# Vacancies in a hot filament: a wrong derivation and its repair

A temperature gradient makes oxygen vacancies drift, and in a closed cell the steady state balances this thermophoretic drift against diffusion. The first derivation of that balance given below is **wrong**. It moves a temperature-dependent diffusivity inside a gradient, and it predicts a depleted filament core where the flux law gives an enriched one.

## Model and conventions

Take a cylinder of oxide of radius $R$ with the filament on its axis, and let all quantities depend on position through the radial distance $r$ alone. The vacancy number density is $n$. The vacancy flux $J$, counted positive outward, obeys

$$
J=-D\left[\nabla n+\frac{nQ}{kT^{2}}\,\nabla T\right]. \tag{1}
$$

Here $D$ is the vacancy diffusivity, $k$ is Boltzmann's constant, $T$ is the absolute temperature, and the gradient is the derivative with respect to $r$. The constant $Q$ is the heat of transport per vacancy. Equation (1) defines $Q$, including its sign, and it describes the flux of vacancies, not that of oxygen atoms.

The premises are as follows.

- The vacancies are dilute and do not interact. No electric field or stress drives them in the radial direction.
- Vacancies are neither created nor destroyed, so $\partial n/\partial t=-\nabla\cdot J$, and none cross the wall at $r=R$.
- The temperature profile is prescribed and constant in time. It falls from $T_h$ on the axis to $T_c$ at the wall, with $dT/dr<0$ for $r>0$.
- The diffusivity has the Arrhenius form, with a constant prefactor $D_0$ and a constant migration energy $E_a>0$:

$$
D(T)=D_0\exp\left(-\frac{E_a}{kT}\right). \tag{2}
$$

In steady state the continuity equation reads $d(rJ)/dr=0$, so $rJ$ is the same at every radius. It vanishes at the wall, and therefore $J=0$ throughout the cell. The task is to find $n_h/n_c$, where the subscripts $h$ and $c$ label values on the hot axis and at the cold wall.

The setting is a model of an HfO₂ filament with its core at 900 K and its surroundings at 400 K. We assume $E_a$ = 1.0 eV and $Q$ = −0.2 eV. Both are round model parameters, so the numerical results, including the direction of the drift, belong to the model and are not properties of HfO₂.

The two temperatures will enter through one combination, which we call $\Theta$:

$$
\frac{1}{\Theta}=\frac{1}{T_c}-\frac{1}{T_h}. \tag{3}
$$

In this setting $\Theta$ = 720 K and $k\Theta$ = 62.0 meV.

## The wrong attempt

**The equations marked W belong to the wrong attempt and must not be used.**

The attempt argues that $D$ varies across the cell and should therefore be differentiated along with $n$. It multiplies out the bracket of Eq. (1) and writes

$$
J_w=-\nabla(Dn)-\frac{DnQ}{kT^{2}}\,\nabla T. \tag{W1}
$$

Both terms now contain the product $Dn$. Setting $J_w=0$ and dividing by that product gives

$$
\nabla\ln(Dn)=-\frac{Q}{kT^{2}}\,\nabla T=\frac{Q}{k}\,\nabla\frac{1}{T}. \tag{W2}
$$

Hence $Dn$ is proportional to $\exp[Q/(kT)]$. Dividing by the diffusivity of Eq. (2) gives the profile

$$
n_w=C_w\exp\left(\frac{Q+E_a}{kT}\right), \tag{W3}
$$

with a constant $C_w$. The ratio between axis and wall is then

$$
\left(\frac{n_h}{n_c}\right)_w=\frac{D_c}{D_h}\exp\left(-\frac{Q}{k\Theta}\right)=\exp\left(-\frac{Q+E_a}{k\Theta}\right). \tag{W4}
$$

With the model parameters this **wrong answer** is 2.51 × 10⁻⁶. It says that the vacancies leave the hot core and collect at the cold wall, and that enriching the core would require $Q<-E_a$.

## The symptom

A depleted core is not in itself evidence of a mistake, since the sign of $Q$ could be responsible. The evidence is that the migration energy appears in the answer. In Eq. (1) the diffusivity is a positive factor in front of the whole bracket. It drops out of the condition $J=0$, so no parameter of $D$ can survive in the steady state. Two checks make the contradiction explicit.

**Switch off the heat of transport.** For $Q=0$, Eq. (1) becomes $J=-D\nabla n$. Zero flux then requires uniform $n$, whatever the temperature profile, so the ratio must be 1. Equation (W4) returns $D_c/D_h$ = 1.00 × 10⁻⁷. The attempt separates the vacancies with the thermophoretic term removed.

**Substitute the answer into the flux law.** Differentiating Eq. (W3) gives

$$
\nabla n_w=-\frac{n_w(Q+E_a)}{kT^{2}}\,\nabla T.
$$

When this is inserted in Eq. (1), the terms in $Q$ cancel and a remainder is left:

$$
J[n_w]=\frac{Dn_wE_a}{kT^{2}}\,\nabla T. \tag{4}
$$

The temperature falls outward, so this flux is negative at every $r>0$. The supposed steady state carries a current of vacancies toward the core.

Three other checks miss the fault. At uniform temperature, or with $E_a=0$, the diffusivity is constant and Eqs. (W1) and (1) coincide. A count of the vacancies also passes, because the divergence of any flux that vanishes at the wall conserves their total number. A regression test for a device simulator should therefore combine a nonuniform temperature with $E_a>0$ and $Q=0$, and require that a uniform density stays uniform.

## The faulty line

The fault is in Eq. (W1); the later steps follow correctly from it. The product rule gives

$$
-\nabla(Dn)=-D\nabla n-n\nabla D,
$$

so replacing $-D\nabla n$ by $-\nabla(Dn)$ adds the term $-n\nabla D$ to the flux. From Eq. (2),

$$
\nabla D=\frac{DE_a}{kT^{2}}\,\nabla T, \tag{5}
$$

and the flux that the attempt actually used is

$$
J_w=-D\left[\nabla n+\frac{n(Q+E_a)}{kT^{2}}\,\nabla T\right]. \tag{6}
$$

The slip has replaced $Q$ by $Q+E_a$. To see the effect as a drift, write $J=-D\nabla n+nv_Q$ and $J_w=J+nv_s$. The thermophoretic velocity $v_Q$ and the spurious velocity $v_s$ are

$$
v_Q=-\frac{DQ}{kT^{2}}\,\nabla T,\qquad v_s=-\nabla D=-\frac{DE_a}{kT^{2}}\,\nabla T. \tag{7}
$$

The spurious drift points toward the cold wall for every positive $E_a$. The ratio $v_s/v_Q=E_a/Q$ is independent of position and equals −5.0 in the model. The added drift opposes the true one and is larger, which is why the predicted profile is reversed.

The variation of $D$ does have a place in the problem. It enters when the divergence of the flux is taken:

$$
\frac{\partial n}{\partial t}=\nabla\cdot\left\{D\left[\nabla n+\frac{nQ}{kT^{2}}\,\nabla T\right]\right\}. \tag{8}
$$

Here $D$ stands inside the divergence and outside the gradient of $n$. Writing the diffusion term of this equation as $\nabla^2(Dn)$ in place of $\nabla\cdot(D\nabla n)$ is the same slip as Eq. (W1).

## The mended derivation

Start from Eq. (1) with $J=0$. Because $D$ is positive, the bracket vanishes. Division by $n$ gives

$$
\nabla\ln n=-\frac{Q}{kT^{2}}\,\nabla T.
$$

Integrate from the wall to the axis, using $T$ as the variable:

$$
\ln\frac{n_h}{n_c}=-\frac{Q}{k}\int_{T_c}^{T_h}\frac{dT}{T^{2}}=\frac{Q}{k}\left(\frac{1}{T_h}-\frac{1}{T_c}\right).
$$

Stopping the integration at any intermediate radius gives the whole profile, with a constant $C$ fixed by the number of vacancies:

$$
n(r)=C\exp\left(\frac{Q}{kT(r)}\right). \tag{9}
$$

The ratio between core and surroundings is

$$
\boxed{\frac{n_h}{n_c}=\exp\left[\frac{Q}{k}\left(\frac{1}{T_h}-\frac{1}{T_c}\right)\right]=\exp\left(-\frac{Q}{k\Theta}\right)} \tag{10}
$$

Since $T_h>T_c$, $\Theta$ is positive. Under the stated premises, **vacancies gather in the hot core if and only if $Q$ is negative**. For positive $Q$ they gather at the wall, and for $Q=0$ they stay uniform.

Equation (10) passes both checks: it equals 1 at $Q=0$, and its profile makes the bracket of Eq. (1) vanish. It contains neither the diffusivity nor the shape of the temperature profile. The diffusivity governs the approach to the steady state, as Eq. (8) shows: multiplying $D$ by a constant divides all times by that constant.

### When the diffusivity may stand inside the gradient

A hopping model shows what $-\nabla(Dn)$ means by itself. Take a chain of sites along $x$ with spacing $a$ and attempt frequency $\nu$. Let $T_m$ be the temperature midway between site $i$ and its neighbour $j=i+1$, and assume the hopping rate

$$
\Gamma_{i\to j}=\nu\exp\left(-\frac{Q}{kT_i}-\frac{E_a-Q}{kT_m}\right),
$$

with $i$ and $j$ exchanged for the reverse hop. At uniform temperature the rate is $\nu\exp[-E_a/(kT)]$ for any $Q$. The net flux is $a(n_i\Gamma_{i\to j}-n_j\Gamma_{j\to i})$. For $a\to0$ at fixed $D_0=a^2\nu$ it becomes

$$
J=-D_0\,e^{-(E_a-Q)/(kT)}\,\frac{d}{dx}\left(n\,e^{-Q/(kT)}\right). \tag{11}
$$

Carrying out the derivative recovers Eq. (1). For the particular choice $Q=E_a$, the rate depends on the temperature of the departure site alone, and Eq. (11) reduces to $J=-d(Dn)/dx$.

Thus $-\nabla(Dn)$ is a complete flux law with a heat of transport $E_a$ already built in. Equation (W1) adds $Q$ on top of it. If a solver needs the product $Dn$ as its variable, the built-in part has to be subtracted:

$$
J=-\nabla(Dn)-\frac{Dn\,(Q-E_a)}{kT^{2}}\,\nabla T. \tag{12}
$$

By Eq. (5), this is identical to Eq. (1).

## The size of the error

### The ratio between core and surroundings

For the core at 900 K and the surroundings at 400 K, Eq. (10) gives $n_h/n_c$ = 25.1, against the wrong value of 2.51 × 10⁻⁶. Dividing Eq. (10) by Eq. (W4) gives the error factor

$$
\frac{n_h/n_c}{(n_h/n_c)_w}=\frac{D_h}{D_c}=\exp\left(\frac{E_a}{k\Theta}\right). \tag{13}
$$

The wrong ratio is too small by a factor of 9.99 × 10⁶. This factor is independent of $Q$, and it grows tenfold for each increase of $E_a$ by $k\Theta\ln 10$ = 0.143 eV. The table compares the two formulas for several assumed heats of transport at the same $E_a$.

| $Q$ (eV) | Correct ratio, Eq. (10) | Wrong ratio, Eq. (W4) | Effect of the slip |
|---|---|---|---|
| −1.2 | 2.51 × 10⁸ | 25.1 | Enrichment understated |
| −0.2 | 25.1 | 2.51 × 10⁻⁶ | Enrichment turned into depletion |
| 0 | 1 | 1.00 × 10⁻⁷ | Depletion invented |
| 0.2 | 0.0398 | 3.98 × 10⁻⁹ | Depletion overstated |

The slip reverses the direction of segregation throughout the interval $-E_a<Q<0$, where $Q$ and $Q+E_a$ have opposite signs.

Two parallel lines, a factor of 9.99 × 10⁶ apart, represent Eqs. (10) and (W4) when $n_h/n_c$ is plotted on a logarithmic scale against $Q$, with $T_h$ = 900 K, $T_c$ = 400 K and $E_a$ = 1.0 eV held fixed. The correct line crosses 1 at $Q=0$ and the wrong one at $Q=-E_a$. Between these crossings they lie on opposite sides of 1, so the flux law enriches the core while the wrong attempt depletes it.

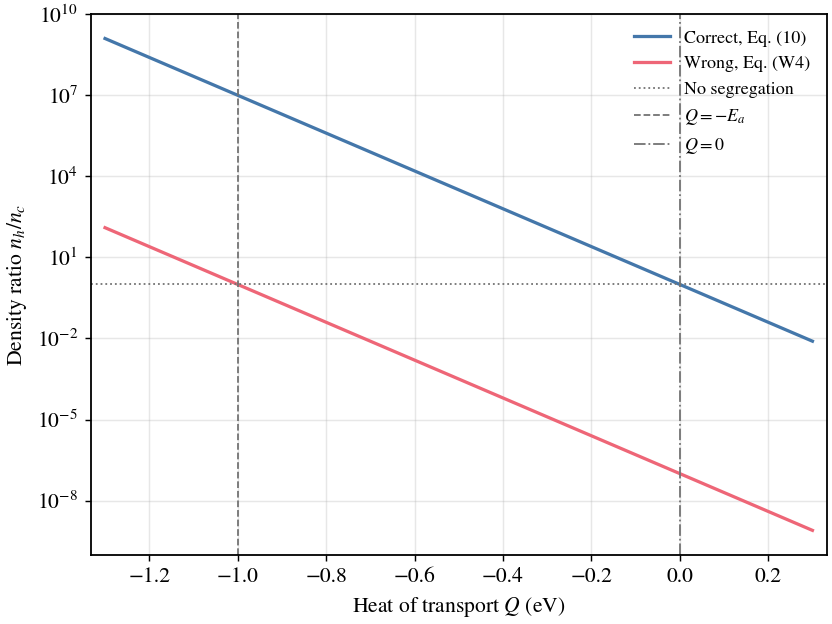

Calibration hides the slip without removing it. Fitting Eq. (W4) to the correct ratio of 25.1 returns $Q_{\mathrm{fit}}=Q-E_a$ = −1.2 eV. The fit reproduces the ratio, but its parameter is the coefficient in Eq. (12) and not the heat of transport. Carried into a solver built on Eq. (1), that value would give a ratio of 2.51 × 10⁸.

### The density in the core

To turn the ratio into densities we need a temperature profile and the mean density $\bar n$. Assume the model profile

$$
\frac{1}{T(r)}=\frac{1}{T_h}+\frac{1}{\Theta}\,\frac{r^2}{R^2}, \tag{14}
$$

which runs from $T_h$ on the axis to $T_c$ at the wall. Equation (9) then becomes a Gaussian, $n=n_h\exp(-s\,r^2/R^2)$, with $s=-Q/(k\Theta)$. Conservation of the vacancies requires

$$
\bar n=\frac{2}{R^2}\int_0^R n\,r\,dr=n_h\,\frac{1-e^{-s}}{s},
$$

and so

$$
\frac{n(r)}{\bar n}=\frac{s}{1-e^{-s}}\,\exp\left(-s\,\frac{r^2}{R^2}\right). \tag{15}
$$

The correct exponent is $s$ = 3.22. The wrong attempt gives the same formula with $s$ replaced by $s_w=-(Q+E_a)/(k\Theta)$ = −12.9.

| $r/R$ | $T$ (K) | Correct $n/\bar n$ | Wrong $n_w/\bar n$ |
|---|---|---|---|
| 0 | 900 | 3.36 | 3.24 × 10⁻⁵ |
| 1/2 | 686 | 1.50 | 8.14 × 10⁻⁴ |
| 3/4 | 528 | 0.548 | 0.0458 |
| 1 | 400 | 0.134 | 12.9 |

With the same number of vacancies in the cell, the slip underestimates the core density by a factor of 1.04 × 10⁵ and overestimates the wall density by a factor of 96.5. The product of these two factors is the error of Eq. (13). For an assumed mean vacancy fraction of 0.1 % of the oxygen sites, the model core rises to 0.336 %, whereas the wrong attempt drains it to 3.24 × 10⁻⁶ %.